# The pairing theorem and the zero-mode count in bipartite lattices

A tight-binding (Hückel) network with equal site energies, whose bonds all join two different sublattices, has a spectrum that is symmetric about the site energy. The same structure sets a minimum number of states at the centre of the spectrum and, in the neutral system, puts one electron on every site. These statements make up the Coulson–Rushbrooke pairing theorem and the zero-mode count. They are derived here from four premises and then applied to a vacancy in a model of graphene.

## 1. Premises and notation

1. **Basis.** The network has a finite number $N$ of sites. Each site $r$ carries one real orbital, which for a planar sheet is the $p_z$ orbital normal to the plane. The orbitals are orthonormal.
2. **Equal site energies.** Every diagonal element of the Hamiltonian has the same value, $H_{rr}=\alpha$.
3. **Bipartite coupling.** The sites fall into a starred set of $n_*$ sites and an unstarred set of $n_0$ sites. The element $H_{rs}$ is zero for two different sites of the same set. Between the sets, $H_{rs}=H_{sr}$ may take any real values. Such a network is called *alternant*.
4. **Independent electrons.** Each eigenvector of $H$ is an orbital with two spin states, occupied according to the Fermi–Dirac distribution at temperature $T$ and Fermi level $\mu$. Zero temperature means the limit $T\to0$. The neutral system holds $N$ electrons.

We name the sets so that $n_*\ge n_0$; when the sizes differ, the starred set is the majority set.

Choose a positive energy $t$ as the unit and write each level as $E=\alpha+tx$. An orbital is called bonding for $x<0$ and antibonding for $x>0$. An orbital with $x=0$ is called non-bonding, or a *zero mode*.

With the starred sites listed first, premises 2 and 3 give the block form

$$
K\equiv\frac{H-\alpha I}{t}=\begin{pmatrix}0&B\\B^{\mathsf T}&0\end{pmatrix}. \tag{1}
$$

Here $I$ is the unit matrix, the superscript $\mathsf T$ denotes the transpose, and $B$ is the real $n_*\times n_0$ matrix of couplings. By premise 1 the Schrödinger equation is the ordinary eigenvalue problem $Kc=xc$. Because $K$ is real and symmetric, it has a complete set of real orthonormal eigenvectors.

Split the coefficient vector as $c=(u,v)$, with $u$ on the starred sites and $v$ on the unstarred sites. The eigenvalue problem becomes

$$
Bv=xu,\qquad B^{\mathsf T}u=xv. \tag{2}
$$

## 2. The sublattice operator

Define the operator that keeps the starred coefficients and reverses the sign of the unstarred ones:

$$
\Gamma=\begin{pmatrix}I&0\\0&-I\end{pmatrix}.
$$

Its diagonal elements are $\gamma_r=+1$ on starred sites and $\gamma_r=-1$ on unstarred sites. It is symmetric and obeys $\Gamma^2=I$, so it preserves lengths and scalar products. Block multiplication gives

$$
\Gamma K=\begin{pmatrix}0&B\\-B^{\mathsf T}&0\end{pmatrix},\qquad
K\Gamma=\begin{pmatrix}0&-B\\B^{\mathsf T}&0\end{pmatrix}.
$$

The two products add to zero:

$$
\Gamma K+K\Gamma=0. \tag{3}
$$

The sublattice operator therefore anticommutes with $H-\alpha I$, whatever the entries of $B$ are.

## 3. Pairing of the levels

Let $Kc=xc$. Equation (3) allows $K$ to be moved past $\Gamma$ at the cost of a sign:

$$
K(\Gamma c)=-\Gamma Kc=-x\,(\Gamma c).
$$

The vector $\Gamma c=(u,-v)$ has the same length as $c$, so it is an eigenvector with eigenvalue $-x$. This is the **pairing theorem**:

$$
(u,v)\ \text{at}\ E=\alpha+tx\quad\Longleftrightarrow\quad(u,-v)\ \text{at}\ E=\alpha-tx. \tag{4}
$$

Since $\Gamma$ is its own inverse, it maps the whole eigenspace at $x$ one-to-one onto the eigenspace at $-x$. Paired levels thus have the same degeneracy. Paired orbitals also have the same probability $c_r^2$ on every site.

For $x\ne0$, the vectors $c$ and $\Gamma c$ belong to different eigenvalues of a symmetric matrix and are orthogonal:

$$
c^{\mathsf T}\Gamma c=u^{\mathsf T}u-v^{\mathsf T}v=0.
$$

Together with the normalisation $u^{\mathsf T}u+v^{\mathsf T}v=1$, this shows that every bonding or antibonding orbital has half of its probability on each set.

The levels can be found from the unstarred set alone. Multiplying the first of equations (2) by $B^{\mathsf T}$ and inserting the second gives

$$
B^{\mathsf T}Bv=yv,\qquad y=x^2. \tag{5}
$$

Conversely, take a normalised solution $v$ of (5) with $y>0$. Substitution in (2) shows that the two vectors $(\pm Bv/\sqrt y,\ v)/\sqrt2$ are normalised eigenvectors with $x=\pm\sqrt y$. Each positive eigenvalue of $B^{\mathsf T}B$ therefore supplies one pair.

## 4. Counting the zero modes

At $x=0$ the two equations (2) decouple:

$$
B^{\mathsf T}u=0,\qquad Bv=0. \tag{6}
$$

If $(u,v)$ is a zero mode, then $(u,0)$ and $(0,v)$ each satisfy (6). A basis of zero modes can therefore be chosen in which every member lies on a single set. Let $Z_*$ be the number on the starred set and $Z_0$ the number on the unstarred set.

The first of equations (6) is a *zero-sum rule*. Around each unstarred site, the starred coefficients, weighted by their couplings to that site, add to zero. The rule imposes $n_0$ linear conditions on $n_*$ unknowns.

The number of independent conditions is the rank $\rho$ of $B$, which equals the rank of $B^{\mathsf T}$. The rank–nullity theorem states that the number of independent solutions of a homogeneous linear system is the number of unknowns minus the rank. Applied to both equations (6), it gives

$$
Z_*=n_*-\rho,\qquad Z_0=n_0-\rho,\qquad Z_*-Z_0=n_*-n_0. \tag{7}
$$

The rank cannot exceed the number of columns, so $\rho\le n_0$ and $Z_*\ge n_*-n_0$. **There are at least $|n_*-n_0|$ non-bonding orbitals that lie entirely on the majority set.** The total number of zero modes is

$$
Z=Z_*+Z_0=(n_*-n_0)+2(n_0-\rho). \tag{8}
$$

The first term is set by the site count and does not change when bond strengths are changed. The second term is even, and it vanishes when the columns of $B$ are linearly independent. A network with an odd number of sites has an odd $Z$, and hence at least one zero mode.

A ring of four sites with equal couplings shows that the bound can be exceeded. It has $n_*=n_0=2$, and all four entries of $B$ are equal, so $\rho=1$ and $Z=2$. One zero mode lies on each set, with coefficients $(1,-1)/\sqrt2$.

## 5. Symmetry species of the zero modes

Consider a group of spatial operations $g$ that leave $H$ unchanged and map each set onto itself. Take them to be rotations about an axis normal to the sheet and reflections in planes perpendicular to it. These permute the $p_z$ orbitals without changing their signs. Each $g$ is then represented by a permutation matrix $D(g)$ that commutes with both $K$ and $\Gamma$.

It follows that $D(g)$ maps the starred zero modes among themselves, and likewise the unstarred ones. The two families carry representations of the group, with characters (traces) $\chi_*(g)$ and $\chi_0(g)$. To relate them, evaluate the trace of $D(g)\Gamma$ in two bases.

In the site basis, a site that is moved by $g$ contributes nothing, and a site that stays in place contributes $\gamma_r$. The trace is $f_*(g)-f_0(g)$, where $f_*$ and $f_0$ count the fixed sites of each set.

In the eigenbasis of $K$, the operator $D(g)\Gamma$ sends a vector at $x$ into the eigenspace at $-x$. Its diagonal elements therefore vanish for $x\ne0$. On the starred zero modes $\Gamma=+1$, and on the unstarred ones $\Gamma=-1$, so the trace is $\chi_*(g)-\chi_0(g)$.

A trace does not depend on the basis, and hence

$$
\chi_*(g)-\chi_0(g)=f_*(g)-f_0(g). \tag{9}
$$

For the identity operation this reproduces the last of equations (7). When $Z_0=0$, counting fixed sites gives the full character of the zero modes, and with it their symmetry species.

## 6. Site populations and bond orders

Label the orthonormal eigenvectors $c^{(k)}$ and their eigenvalues $x_k$. The density matrix, summed over spin, is

$$
P=\sum_k\nu(x_k)\,c^{(k)}c^{(k)\mathsf T},\qquad
\nu(x)=\frac{2}{1+\exp[(\alpha+tx-\mu)/k_BT]},
$$

where $k_B$ is Boltzmann's constant. The electron population of site $r$ is defined as $q_r=P_{rr}$. The bond order between two different sites is defined as $p_{rs}=P_{rs}$.

**The Fermi level.** For $\mu=\alpha$ the occupation becomes $\nu(x)=1-\tanh(tx/2k_BT)$. The hyperbolic tangent is odd, so

$$
\nu(x)+\nu(-x)=2,\qquad \nu(0)=1. \tag{10}
$$

Each pair of orbitals then holds two electrons and each zero mode holds one, which makes $N$ electrons in all. At $T>0$ the electron number increases strictly with $\mu$, so no other Fermi level gives neutrality. The neutral alternant has $\mu=\alpha$ at every temperature.

**The density matrix.** Degenerate orbitals have equal occupations, so $P$ is the same for every choice of orthonormal eigenbasis. By (4), the vectors $\Gamma c^{(k)}$ form such a basis, with eigenvalues $-x_k$. Writing $P$ in that basis and multiplying by $\Gamma$ on both sides gives

$$
\Gamma P\Gamma=\sum_k\nu(-x_k)\,c^{(k)}c^{(k)\mathsf T}.
$$

Add this to the definition of $P$, and use (10) together with the completeness relation $\sum_k c^{(k)}c^{(k)\mathsf T}=I$:

$$
P+\Gamma P\Gamma=2I,\qquad\text{or}\qquad(1+\gamma_r\gamma_s)P_{rs}=2\delta_{rs}.
$$

Here $\delta_{rs}$ is 1 for $r=s$ and 0 otherwise. For two sites of the same set, including $r=s$, the bracket equals 2. Therefore

$$
q_r=1,\qquad p_{rs}=0\quad\text{for different sites of the same set}. \tag{11}
$$

**A neutral alternant has one electron on every site, and the bond orders within each set vanish.** For sites of opposite sets the bracket is zero, and the equation places no condition on $p_{rs}$. Since (11) holds at every $T>0$, it also holds in the limit $T\to0$.

**Equal sharing among zero modes.** In that limit, bonding orbitals hold two electrons, antibonding orbitals none, and zero modes one each. Other fillings of the zero modes can violate (11). In the four-site ring, moving one electron from the unstarred zero mode to the starred one changes the populations to $3/2$ on the starred sites and $1/2$ on the unstarred sites, although the ring stays neutral.

**A single zero mode.** Suppose that $Z=1$, and call the normalised zero mode $z$. At zero temperature an added electron enters this orbital, and a removed electron leaves it. The populations for $N\pm1$ electrons are therefore

$$
q_r=1\pm z_r^2. \tag{12}
$$

In the neutral system the doubly occupied orbitals carry no net spin. If the electron in the zero mode has spin up, the excess of spin-up over spin-down population on site $r$ is $z_r^2$.

The range of validity is set by the premises used. Equations (3) to (8) rest on premises 1 to 3, equation (9) adds the stated spatial symmetry, and equations (10) to (12) add premise 4.

## 7. Illustration: a single vacancy in graphene

### The model

Model graphene as a honeycomb network with nearest-neighbour elements $H_{rs}=-t$ and an assumed hopping energy $t$ = 3 eV. Take a supercell of $L\times L$ primitive cells with periodic boundary conditions and $L=4$. Represent the vacancy by deleting one orbital and its three bonds, with all other matrix elements unchanged. The numbers below are results of this model.

Let the primitive vectors $\mathbf a_1$ and $\mathbf a_2$ have equal lengths and enclose an angle $\pi/3$. The starred site $(m,n)$ lies at $m\mathbf a_1+n\mathbf a_2$, with indexes taken modulo $L$. The unstarred site $(m,n)$ is displaced from it by $(\mathbf a_1+\mathbf a_2)/3$ and is bonded to the starred sites $(m,n)$, $(m+1,n)$ and $(m,n+1)$.

### The perfect supercell

The coupling matrix $B_p$ of the perfect supercell acts as

$$
(B_p^{\mathsf T}u)_{mn}=-(u_{mn}+u_{m+1,n}+u_{m,n+1}).
$$

Substitution shows that the plane waves $e^{2\pi i(jm+ln)/L}$, with $j,l=0,\dots,L-1$, are eigenvectors of $B_p^{\mathsf T}$ with eigenvalues $-\phi_{jl}$, where

$$
\phi_{jl}=1+e^{2\pi ij/L}+e^{2\pi il/L}.
$$

The matrix $B_p$ shifts the indexes in the opposite direction and has the complex-conjugate eigenvalues. The eigenvalues of $B_p^{\mathsf T}B_p$ are therefore $|\phi_{jl}|^2$.

For $L=4$ each exponential is one of $1,i,-1,-i$. The 16 combinations give $|\phi_{jl}|^2=9$ once, 5 six times and 1 nine times. None of these is zero, so $B_p$ is invertible and the perfect supercell has no zero mode. Its levels nearest to $\alpha$ lie at $\alpha\pm t$.

### Number and symmetry of the vacancy states

Remove the unstarred site $(0,0)$, which leaves $n_*=16$ and $n_0=15$. The matrix $B$ is $B_p$ with one column deleted. The remaining columns are still independent, so $\rho=15$, and (7) gives $Z_*=1$ and $Z_0=0$. The vacancy creates one state at $E=\alpha$, on the sublattice opposite to that of the missing atom.

The threefold rotations and three mirrors through the vacant site form the group $C_{3v}$. They map the periodic lattice and each set onto themselves. The perfect supercell has no zero modes, so (9) requires $f_*-f_0=0$ for each operation. Deleting the central unstarred site, which every operation fixes, raises this difference to 1. Hence $\chi_*(g)=1$ for all $g$, and the zero mode belongs to the totally symmetric species $A_1$.

### The zero-mode amplitudes

The zero-sum rule holds at the 15 remaining unstarred sites. At the vacant site the sum cannot vanish as well, because $B_p$ is invertible. Choose the scale of $u$ so that this sum is 1:

$$
u_{mn}+u_{m+1,n}+u_{m,n+1}=\delta_{m0}\delta_{n0}.
$$

The right side contains every plane wave with coefficient $1/L^2$. Dividing each coefficient by $\phi_{jl}$ solves the equation:

$$
u_{mn}=\frac1{L^2}\sum_{j,l}\frac{e^{2\pi i(jm+ln)/L}}{\phi_{jl}}.
$$

The table lists $15u_{mn}$. Each entry, added to the next one in its row and the next one in its column (cyclically), gives zero, except at $(0,0)$, where the sum is 15.

| | $n=0$ | $n=1$ | $n=2$ | $n=3$ |
|---|---|---|---|---|
| $m=0$ | 5 | 5 | -1 | -1 |
| $m=1$ | 5 | -4 | 2 | -4 |
| $m=2$ | -1 | 2 | 2 | -1 |
| $m=3$ | -1 | -4 | -1 | 2 |

Parseval's theorem gives the squared length of $u$:

$$
S=\sum_{m,n}u_{mn}^2=\frac1{L^2}\sum_{j,l}\frac1{|\phi_{jl}|^2}=\frac1{16}\left(\frac19+\frac65+9\right).
$$

Thus $S$ = 0.644, and the normalised mode is $z=(u,0)/\sqrt S$. By $A_1$ symmetry the three neighbours of the vacancy, $(0,0)$, $(1,0)$ and $(0,1)$, have equal amplitudes. These add to 1, so each is $1/3$. The probability on each neighbour is $1/(9S)$ = 0.172, and the three together hold 51.7 % of the state.

### The paired levels

The matrix $B^{\mathsf T}B$ is $B_p^{\mathsf T}B_p$ with the row and column of the vacant site deleted. A solution of (5) is therefore a vector on all 16 unstarred sites that has $v_{00}=0$ and obeys

$$
[(y-B_p^{\mathsf T}B_p)v]_{mn}=\lambda\,\delta_{m0}\delta_{n0}
$$

for some constant $\lambda$. For $\lambda=0$, the vector lies in an eigenspace of the perfect supercell, and the condition $v_{00}=0$ removes one dimension from it. This leaves eight solutions at $y=1$ and five at $y=5$.

For $\lambda\ne0$, each plane-wave coefficient of $v$ is proportional to $1/(y-|\phi_{jl}|^2)$. The condition $v_{00}=0$ then reads

$$
\frac1{y-9}+\frac6{y-5}+\frac9{y-1}=\frac{16\,(y^2-12y+29)}{(y-9)(y-5)(y-1)}=0,
$$

with roots $y=6\pm\sqrt7$. All 15 solutions have now been found, and with the zero mode they account for the 31 orbitals.

| $x^2$ | $E-\alpha$ (eV) | Number of orbitals |
|---|---|---|
| $0$ | 0 | 1 |
| $1$ | ±3 | 8 at each sign |
| $6-\sqrt7$ | ±5.49 | 1 at each sign |
| $5$ | ±6.71 | 5 at each sign |
| $6+\sqrt7$ | ±8.82 | 1 at each sign |

### Charge and spin at the vacancy

At zero temperature the neutral supercell has 30 electrons in its 15 bonding orbitals and one in the zero mode. Diagonalising $K$ and summing over these orbitals gives the following elements of $P$.

| Element of $P$ | Bonding orbitals | Zero mode | Total |
|---|---|---|---|
| Population of a neighbour of the vacancy | 0.828 | 0.172 | 1 |
| Bond order between two such neighbours | −0.172 | 0.172 | 0 |
| Order of a remaining bond of such a neighbour | 0.597 | 0 | 0.597 |

The first two rows reproduce (11). The neutral vacancy leaves every site uncharged, while its unpaired electron places a spin population of 0.172 on each of the three neighbours. By (12), adding one electron raises the population of each neighbour to 1.17, and removing one lowers it to 0.828. In all three charge states, every unstarred site keeps a population of 1.

The passage between these charge states can be followed by moving the Fermi level, as plotted for a neighbour of the vacancy and an unstarred site bonded to it, with $t$ = 3 eV and $k_BT$ = 0.15 eV. Both populations equal 1 at $\mu=\alpha$, as (11) requires, but as the zero mode fills only the neighbour steps from 0.828 to 1.17, the values given by (12). The unstarred site departs appreciably from 1 only when $\mu$ approaches the paired levels at $E-\alpha$ = ±3 eV, which have weight on both sets.

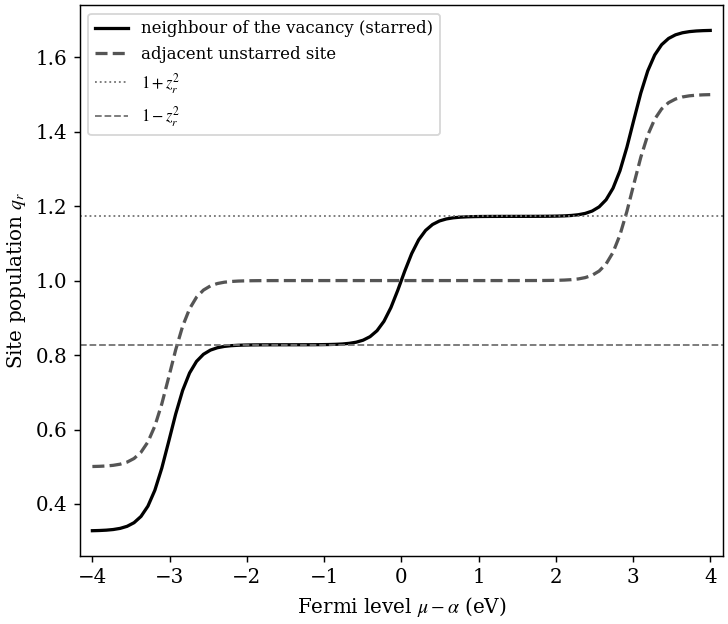

